FLATNESS AND ATHERMAL COMPENSATION OF A MULTILAYER

Student: I have silicon nitride over SiO₂ on one face of a silicon wafer. One layer pulls, the other pushes. If their effects cancel, the wafer is flat. What is left to derive?

Lecturer: What exactly must cancel, and whether it stays cancelled when the temperature changes. First the premises.

(a) The substrate has uniform thickness hₛ. Uniform layers i = 1, 2, … of thickness hᵢ are bonded to one face. No external force or moment acts, and we look away from the edge.
(b) Strains and slopes are small, all materials are linearly elastic, and the stress normal to the plate is zero. Stress and strain are equal in all in-plane directions.
(c) Normals to the plate stay straight and perpendicular to it.

The biaxial modulus M is the in-plane stress divided by the in-plane elastic strain under these conditions. Tension is positive. The height z runs from the substrate midplane toward the layers, and the curvature κ is positive when the layered face is concave.

Student: Which stress do you assign to a layer? It changes when the wafer bends.

Lecturer: So we fix a reference state. Let σᵢ(T) be the stress in layer i when the substrate is held flat at its free thermal size at temperature T. On release, the substrate gains a midplane strain e and a curvature κ. A fibre at height z lies closer to the centre of curvature, so the added strain is e − κz. The stresses become

substrate: Mₛ(e − κz)
layer i: σᵢ + Mᵢ(e − κz)

Student: Then the layer moduli enter, and I doubt that the curvature depends on σᵢhᵢ alone.

Lecturer: Keep them and see. Let zᵢ be the mid-height of layer i, and define

F = Σ σᵢhᵢ
G = Σ σᵢhᵢzᵢ
Aₖ = Σ Mᵢ ∫ zᵏ dz, each integral over layer i, k = 0, 1, 2

With no external load, the stress and its first moment each integrate to zero through the thickness:

(Mₛhₛ + A₀)e − A₁κ + F = 0
A₁e − (Mₛhₛ³/12 + A₂)κ + G = 0

The substrate adds nothing to A₁ because z starts at its midplane. The first equation gives e = (A₁κ − F)/(Mₛhₛ + A₀). Inserting this in the second gives

κ = [G − A₁F/(Mₛhₛ + A₀)] / [Mₛhₛ³/12 + A₂ − A₁²/(Mₛhₛ + A₀)]

The denominator is positive: the Cauchy–Schwarz inequality gives A₁² ≤ A₀A₂, so the subtracted term is smaller than A₂.

Now make the layers thin. Write hᵢ = λHᵢ and let λ go to zero with everything else fixed. F and all Aₖ are of order λ, so A₁F is of order λ². Every zᵢ tends to hₛ/2, so G = Fhₛ/2 plus terms of order λ². Therefore

κ = 6 Σ σᵢhᵢ / (Mₛhₛ²) + terms of order λ²

The layer moduli have moved into the second-order terms.

Student: So flatness at one temperature means Σ σᵢhᵢ = 0.

Lecturer: To first order in layer thickness, yes. We will return to the second order.

Student: And once it is flat, heating cannot bend it. Nothing was added.

Lecturer: Heating adds mismatch strain. Start at T₀ and assume that Mₛ, Mᵢ, αₛ, αᵢ and the thicknesses hₛ and hᵢ are constant over the range, where α is the linear expansion coefficient. Assume also that no layer flows, grows or transforms. In the reference state the substrate expands by αₛ(T − T₀), and the bonded layer must follow. Of that strain, αᵢ(T − T₀) is the layer's own free expansion. The remainder is elastic:

σᵢ(T) = σᵢ(T₀) + Mᵢ(αₛ − αᵢ)(T − T₀)

Multiply by hᵢ and sum:

Σ σᵢ(T)hᵢ = Σ σᵢ(T₀)hᵢ + (T − T₀) Σ Mᵢ(αₛ − αᵢ)hᵢ

This is a straight line in T. It vanishes throughout a temperature interval exactly when its value at T₀ and its slope both vanish:

Σ σᵢ(T₀)hᵢ = 0
Σ Mᵢ(αₛ − αᵢ)hᵢ = 0

The first condition makes the plate flat at T₀. The second makes its first-order curvature independent of temperature. Together they keep it flat to first order over the range.

Student: Two conditions, two thicknesses. I solve for both and I am done.

Lecturer: Try it. Write qᵢ = Mᵢ(αₛ − αᵢ), with subscripts O for oxide and N for nitride:

σ_O h_O + σ_N h_N = 0
q_O h_O + q_N h_N = 0

Both right-hand sides are zero.

Student: Then doubling both thicknesses changes nothing. The equations fix only the ratio, and they may demand two different ratios.

Lecturer: Right. For nonzero q_O and σ_O, a solution with positive thicknesses requires

h_N/h_O = −q_O/q_N
σ_N/σ_O = q_N/q_O, both stresses taken at T₀

The first line needs q_O and q_N of opposite sign, so αₛ must lie between the two layer coefficients. The second is a demand on the deposition stress, which no choice of thickness can replace.

Student: Let me have numbers, starting with the wafer modulus.

Lecturer: Take a (001) silicon wafer. An in-plane strain ε along both cubic axes, with zero normal stress, requires 2C₁₂ε + C₁₁ε_z = 0. Hence ε_z = −2C₁₂ε/C₁₁, and the in-plane stress (C₁₁ + C₁₂)ε + C₁₂ε_z gives

Mₛ = C₁₁ + C₁₂ − 2C₁₂²/C₁₁

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) yield Mₛ = 180 GPa. For αₛ we use 2.6 ppm/K, compiled at 293 K (Kaye and Laby Online, NPL), and hold it constant in the model.

The wafer is 0.725 mm thick and 200 mm in diameter, and the oxide is 500 nm thick. The layer properties are assumed:

oxide: M_O = 85 GPa, α_O = 0.5 ppm/K, compressive stress of magnitude 300 MPa at T₀ = 293 K
nitride: M_N = 300 GPa, α_N = 3.3 ppm/K

Student: Then q_O = 0.178 MPa/K and q_N = −0.210 MPa/K. The signs are opposite, so a solution exists. The nitride must be 425 nm thick, with a tensile stress of 353 MPa at T₀.

Lecturer: Check it after heating by 100 K.

Student: The oxide stress becomes −282 MPa and the nitride stress 332 MPa. Times thickness, that is −141 N/m and 141 N/m. They cancel. But I could use a thinner nitride with more tension. That is also flat at T₀.

Lecturer: Take 150 nm. Flatness at T₀ then needs 1000 MPa. After the same heating, the sum of stress times thickness is 5.78 N/m instead of zero, so κ = 3.66 × 10⁻⁴ m⁻¹. A small uniform curvature gives the height profile κr²/2 at radius r, hence a centre-to-edge bow of κD²/8 for diameter D. Here that is 1.83 µm, concave on the layered face. This stack satisfies the first condition and fails the second.

The plot below shows the first-order bow against heating for four nitride thicknesses on the same wafer and 500 nm oxide, each with the nitride stress that makes the plate flat at T₀; positive bow means a concave layered face. All four lines start at zero, but only the one for 425 nm stays there. With thinner nitride the layered face becomes concave on heating, with thicker nitride convex.

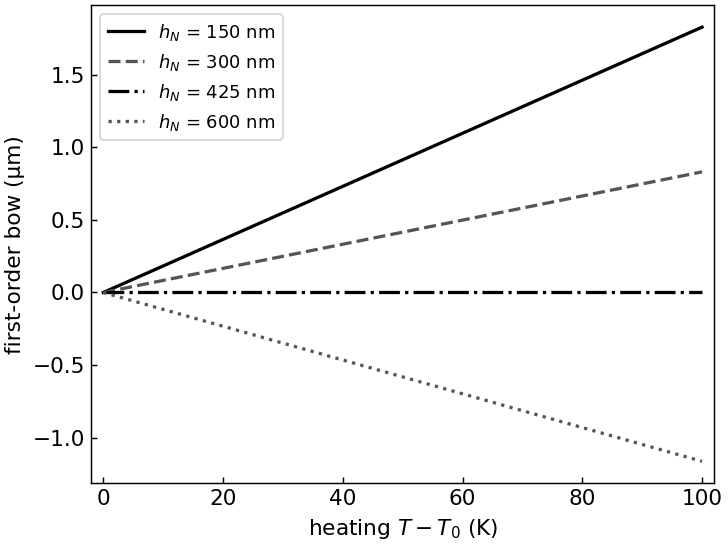

Student: And my first stack has a bow of exactly zero?

Lecturer: Now we need the second order. Put F = 0 into the full expression for κ. The numerator is then G. The nitride lies on the oxide, so their mid-heights differ by (h_O + h_N)/2. With σ_O h_O = −σ_N h_N,

G = σ_N h_N (h_O + h_N)/2

Two equal and opposite forces at different heights leave a moment. To leading order,

κ = 12G/(Mₛhₛ³) = 6σ_N h_N (h_O + h_N)/(Mₛhₛ³)

Student: So it is the first-order curvature of the nitride alone, multiplied by (h_O + h_N)/hₛ.

Lecturer: Yes. For your stack that factor is 0.00128. The nitride alone would give a first-order bow of 47.5 µm at T₀. The full expression for the pair gives 60.4 nm at T₀ and 56.8 nm after heating by 100 K.

Student: Then my design is flat and athermal to first order in layer thickness, and the remaining bow comes from the nitride sitting above the oxide.

Lecturer: That is the result. In this model, a 425 nm nitride at 353 MPa compensates the 500 nm oxide both at T₀ and over the heating range.